\section*{Question}

A lid of a deposition chamber carries a uniform $\mathrm{SiO_2}$ film, 12000 nm thick. I remove it with fluorine radicals, and the clean heats the lid. The lid is closed by a polymer seal, so its temperature may not exceed 370 K. The coolant, and the lid at the start, are at 330 K. My radical source can drive the film rate up to 30 nm/s, and I can set any lower rate at will. Should I pick one safe rate, start gently and finish hard, or start hard and back off? What is the shortest possible clean?

\section*{Answer}

Start at full rate, and back off when the lid reaches its ceiling. From then on, remove film at the rate whose heat the coolant carries away at the ceiling temperature. Problems 1 to 4 prove that, in the model below, no other schedule is as fast, and Problem 5 gives the times for a model lid with assumed thermal constants.

\textbf{Model and conventions.} The lid and its seal share one temperature, and $\theta(t)$ is its rise above the constant coolant temperature, with $\theta(0)=0$. The film rate $R(t)$ is piecewise continuous, with $0\le R\le R_m$. Each volume of film removed delivers heat $Q$ to the lid, and there is no other heat source. The lid has heat capacity $C$ per area and loses heat $H\theta$ per area and time. The constants $Q$, $C$, $H$ and $R_m$ are positive and do not depend on temperature. The permitted rise is $D>0$, the initial thickness is $h$, and $x(t)$ is the thickness removed. Then
\begin{equation}
C\frac{d\theta}{dt}=QR-H\theta,\qquad \frac{dx}{dt}=R,\qquad \theta\le D .
\label{balance}
\end{equation}
I write $\tau=C/H$ and assume $D<QR_m/H$.

\subsection*{Problem 1: How long can the source run at full rate?}

Find the largest rise that any schedule can have produced by time $t$, and the time $t_1$ at which full rate brings the lid to its ceiling.

\textbf{Solution.} Multiply the heat balance by $e^{t/\tau}/C$ and integrate from zero:
\begin{equation}
\theta(t)=\frac{Q}{C}\int_0^t e^{-(t-s)/\tau}R(s)\,ds .
\label{response}
\end{equation}
The exponential is positive, so replacing $R(s)$ by its upper limit $R_m$ cannot lower the integral. Hence
\begin{equation}
\theta(t)\le\frac{QR_m}{H}\left(1-e^{-t/\tau}\right),
\label{heating}
\end{equation}
with equality when the source has run at full rate since the start. The right side rises steadily towards $QR_m/H$, which exceeds $D$. It therefore equals $D$ once, at
\begin{equation}
t_1=-\frac{C}{H}\ln\left(1-\frac{HD}{QR_m}\right).
\label{tone}
\end{equation}

\subsection*{Problem 2: Which rate holds the lid at the ceiling?}

Find the rate that keeps $\theta=D$ after $t_1$, and the thickness $x_*(t)$ removed by the resulting two-stage schedule.

\textbf{Solution.} A constant rise requires $d\theta/dt=0$ in \eqref{balance}, so the heat supplied equals the heat lost:
\begin{equation}
R_h=\frac{HD}{Q}.
\label{hold}
\end{equation}
The assumption $D<QR_m/H$ gives $R_h<R_m$, so the source can deliver this rate. The two-stage schedule removes
\begin{equation}
x_*(t)=
\begin{cases}
R_m t, & t\le t_1,\\
R_m t_1+R_h(t-t_1), & t>t_1,
\end{cases}
\label{xstar}
\end{equation}
and its temperature rise is
\begin{equation}
\theta_*(t)=\min\left[\frac{QR_m}{H}\left(1-e^{-t/\tau}\right),\,D\right].
\label{thetastar}
\end{equation}

\subsection*{Problem 3: Can another schedule get ahead?}

Show that no permitted schedule has removed more film than $x_*(t)$ at any time $t$.

\textbf{Solution.} Integrate the heat balance in \eqref{balance} from zero to $t$:
\begin{equation}
Q\,x(t)=C\,\theta(t)+H\int_0^t\theta(s)\,ds .
\label{ledger}
\end{equation}
The heat released is either stored in the lid or already lost to the coolant. Both terms grow with the temperature, so the schedule that keeps the lid hottest removes the most film.

A permitted schedule obeys \eqref{heating} and also $\theta\le D$. Together these say $\theta(t)\le\theta_*(t)$ at every time. Inserting this in both terms of \eqref{ledger} gives
\begin{equation}
x(t)\le x_*(t)\quad\text{for all }t\ge 0 .
\label{ahead}
\end{equation}

Suppose another schedule draws level at some time $T$, so that $x(T)=x_*(T)$. Neither term of \eqref{ledger} can exceed its two-stage value, so both must match. The integral of $\theta_*-\theta$ from zero to $T$ then vanishes. This difference is continuous and nowhere negative, so it is zero throughout. By \eqref{balance} the two rates then agree up to $T$, except possibly at isolated switching instants.

\subsection*{Problem 4: What is the shortest clean, and what would a stronger source gain?}

Find the minimum time $T_*$ to remove the thickness $h$. For $h>R_mt_1$, find its limit as $R_m$ grows without bound.

\textbf{Solution.} A schedule that finishes at $T$ has $h=x(T)\le x_*(T)$. Since $x_*$ increases strictly, $T$ cannot be less than the time at which $x_*=h$. From \eqref{xstar},
\begin{equation}
T_*=
\begin{cases}
\dfrac{h}{R_m}, & h\le R_mt_1,\\[2ex]
t_1+\dfrac{h-R_mt_1}{R_h}, & h>R_mt_1 .
\end{cases}
\label{total}
\end{equation}
In the first case the film is gone before the lid can pass its ceiling. In the second, regrouping gives
\begin{equation}
T_*=\frac{h}{R_h}-\left(\frac{R_m}{R_h}-1\right)t_1 .
\label{saving}
\end{equation}
The first term is the time at the constant rate $R_h$, so the second is the time saved by the hard start. This saving does not depend on $h$.

For the strong-source limit, set $u=R_h/R_m$, so that $0<u<1$ and $t_1=-\tau\ln(1-u)$. Using
\begin{equation}
-\frac{\ln(1-u)}{u}=\int_0^1\frac{dy}{1-uy},
\label{logint}
\end{equation}
the saving becomes
\begin{equation}
\left(\frac{R_m}{R_h}-1\right)t_1=\tau\int_0^1\frac{1-u}{1-uy}\,dy .
\label{gain}
\end{equation}
For $y<1$ the integrand is below 1, and it tends to 1 as $u\to0$. The saving is therefore less than $\tau$ and approaches $\tau$ as $R_m\to\infty$. By \eqref{logint}, $R_mt_1=\tau R_h\int_0^1dy/(1-uy)$ falls as $R_m$ rises, so the condition $h>R_mt_1$ stays satisfied. Hence
\begin{equation}
T_*>\frac{h}{R_h}-\frac{C}{H},
\label{floor}
\end{equation}
and the right side is the limit for an unlimited source.

\subsection*{Problem 5: The $\mathrm{SiO_2}$ film on the polymer-sealed lid}

Apply the result to a model of your lid. Then test the opposite order, in which the gentle stage comes first and each stage keeps its duration.

\textbf{Solution.} Your data do not fix the thermal constants, so I use a model lid with three assumed parameters: $Q=$ 40 J/mm$^3$, $C=$ 5000 J/(m$^2$\,K) and $H=$ 20 W/(m$^2$\,K). The times below belong to this model.

The permitted rise is $D=$ 40 K. Full rate held indefinitely would lead to a rise of 60 K, so the ceiling matters. Equation \eqref{tone} gives $t_1=$ 275 s, and \eqref{hold} gives $R_h=$ 20 nm/s. Film remains at $t_1$, so the second case of \eqref{total} applies:

\begin{center}
\begin{tabular}{lccc}
Stage & Rate (nm/s) & Duration (s) & Film removed (nm)\\
\hline
Full rate & 30 & 275 & 8240\\
Hold at ceiling & 20 & 188 & 3760
\end{tabular}
\end{center}

The shortest clean takes
\begin{equation}
T_*=\text{463}\ \mathrm{s}.
\end{equation}
The constant rate $R_h$ would need 600 s, so the hard start saves 137 s. By \eqref{floor}, even an unlimited source could not bring the clean down to 350 s on this lid.

Now reverse the order. Let $t_2=T_*-t_1$ be the duration of the gentle stage. It leaves the lid at a rise $D(1-e^{-t_2/\tau})$. During the full-rate stage this initial rise decays by the factor $e^{-t_1/\tau}$, while the new heating adds $D$ by the definition of $t_1$. The final rise is
\begin{equation}
\theta(T_*)=D+D\left(1-e^{-t_2/\tau}\right)e^{-t_1/\tau}>D .
\label{reverse}
\end{equation}
For the model lid this is 47.0 K, against the permitted 40 K. The reversed schedule removes the same film in the same time, but it breaks the seal's temperature limit.

The reversal of the two stages that leads to \eqref{reverse} is plotted here as the rise $\theta(t)$ during the clean, beside the original order, for the model lid with $Q=$ 40 J/mm$^3$, $C=$ 5000 J/(m$^2$\,K), $H=$ 20 W/(m$^2$\,K) and rates of 30 and 20 nm/s. With full rate first, the lid reaches its ceiling at 275 s and stays there. In the reversed order it is cooler at first, then passes the ceiling before the clean ends.

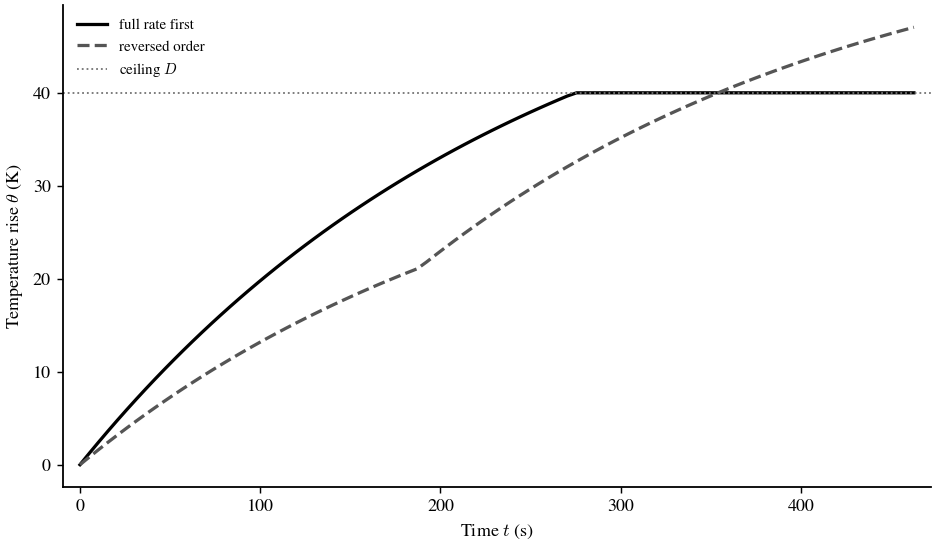

So, for the model lid, run at 30 nm/s for 275 s, then at 20 nm/s for 188 s, and shut the source at the endpoint. With $R=0$, equation \eqref{balance} then gives $\theta=De^{-(t-T_*)/\tau}$, so the lid stays below its ceiling as it cools.